GRUNEWALD RELATION: ONE BAND AND ONE TRAP LEVEL

Problem. An n-type model oxide semiconductor film of thickness d lies on a gate oxide of capacitance Ci per area. Find the surface potential p and the induced electron density from the conductance G(U), and compare the closed solution with the general relation.

Conventions and premises. Depth x starts at the gate oxide. The potential φ(x) is zero in the flat-band film, p = φ(0) ≥ 0, F = −dφ/dx, q > 0 and b = q/kT. U is the gate voltage measured from flat band. The drain voltage is small, the contacts have no resistance and the mobility μ is constant. Free electrons follow n = n0 exp(bφ). The back is represented by φ → 0 and F → 0 at large depth, and the integral of the excess conductance is carried to x → ∞. Gauss's law gives εs Fs = Ci(U − p); with p ≪ U this becomes Fs = CiU/εs.

(a) General relation

Let N(φ) be the excess electron density, free plus trapped, over its flat-band value. It depends on the local φ alone, with N(0) = 0 and N > 0 for φ > 0. Poisson's equation is φ″ = qN/εs. Multiplication by φ′ and integration from the back give

F² = (2q/εs) ∫₀^φ N dφ′.

With G0 = (W/L) q μ n0 d and dx = −dφ/F,

G = G0 + (G0/d) ∫₀^p [exp(bφ) − 1]/F(φ) dφ.

Differentiate with respect to p and insert Fs = CiU/εs:

[exp(bp) − 1] dp = [d Ci/(εs G0)] U dG.

Integrate from flat band, using ∫U dG = UG − ∫G dU, and multiply by b:

exp(bp) − bp − 1 = [b d Ci/(εs G0)] [U G(U) − ∫₀^U G dU′].   (1)

Differentiating F² at the surface gives

N(p) = (εs/2q) d(Fs²)/dp.   (2)

The total density is N(p) plus the flat-band density.

(b) Smallest model

Take one band and one trap level with Boltzmann occupation, so that trapped density = θn with constant θ. Fixed positive charge neutralises the flat-band film. Then

N = (1 + θ) n0 [exp(bφ) − 1].

Define y = bφ, s = bp and

λ = √{εs/[b q (1 + θ) n0]},
h(y) = √{2[exp(y) − 1 − y]},
U0 = εs/(Ci b λ).

The first integral gives F = h(y)/(bλ), hence U = U0 h(s). Since h′ = [exp(y) − 1]/h, the conductance integral is elementary:

G = G0 [1 + (λ/d) h(s)] = G0 + (W/L) μ Ci U/(1 + θ).

The slope of G(U) therefore contains the mobility divided by 1 + θ.

To solve for s, set A = U²/(2U0²). Then exp(s) − s − 1 = A, and

s = −1 − A − W₋₁(−exp(−1 − A)).

Here W₋₁ is the lower real branch of the Lambert function. It applies because w = −1 − A − s equals −exp(s), which is below −1 for s > 0.

(c) Comparison with the general relation

For the linear G(U), the last bracket in (1) is G0 λU²/(2dU0). The right side of (1) becomes b Ci λU²/(2εs U0) = U²/(2U0²) = A, which is its left side. Also, Fs² = 2[exp(s) − 1 − s]/(bλ)², so (2) returns

N(p) = εs[exp(s) − 1]/(q b λ²) = (1 + θ) n0 [exp(s) − 1].

Both general formulas reproduce the model identically under the stated premises.

(d) Numbers

Given: T = 300 K, U = 12 V, d = 100 nm, gate-oxide thickness 100 nm and W/L = 10.

Assumed model parameters: relative permittivities 10 (film) and 4 (gate oxide), n0 = 2.5 × 10¹⁶ cm⁻³, θ = 3 and μ = 10 cm²/(V s).

λ = 12.0 nm
U0 = 0.541 V
G0 = 4.01 × 10⁻⁶ A/V
G(U) = 1.46 × 10⁻⁵ A/V
s = 5.53
p = 0.143 V

Left side of (1): 246.26
Right side of (1), with the integral of G done numerically: 246.26

Equation (2) gives N(p) = 2.52 × 10¹⁹ cm⁻³. Adding (1 + θ)n0 gives a total density of 2.53 × 10¹⁹ cm⁻³ at the surface.

Check of p ≪ U. Since exp(y) − 1 − y ≥ y²/2 for y ≥ 0, h(s) ≥ s and p/U ≤ λCi/εs = 0.0478. Here p/U = 0.0119.

How does the surface potential depart from its upper bound λCiU/εs as the gate voltage rises? The closed solution p(U) and this bound are plotted on logarithmic axes for the model film at T = 300 K, with n0 = 2.5 × 10¹⁶ cm⁻³, θ = 3 and the layer thicknesses and permittivities held fixed. The two curves lie close together well below U0 = 0.541 V, while far above it p grows much more slowly than the bound.

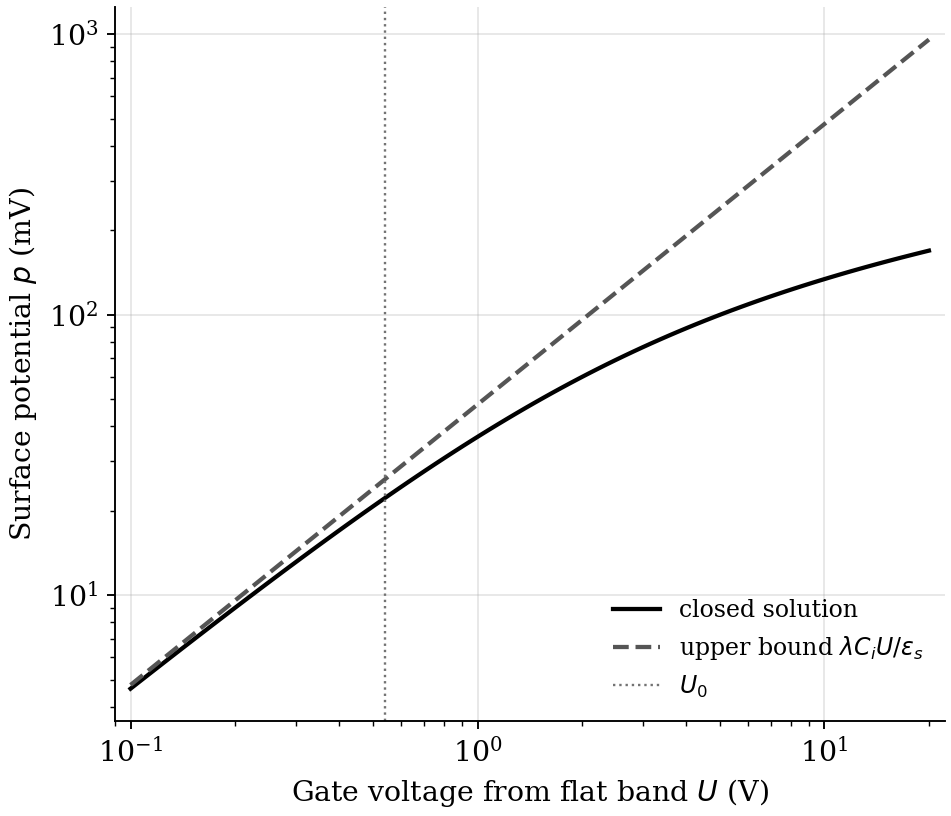

Check of the back. The same inequality gives dy/dx ≤ −y/λ, hence y(d) ≤ s exp(−d/λ). The share of the excess conductance located beyond d is h(y(d))/h(s), at most 5.8 × 10⁻⁵ in this solution.

Answer: p = 0.143 V and N(p) = 2.52 × 10¹⁹ cm⁻³ for the model film.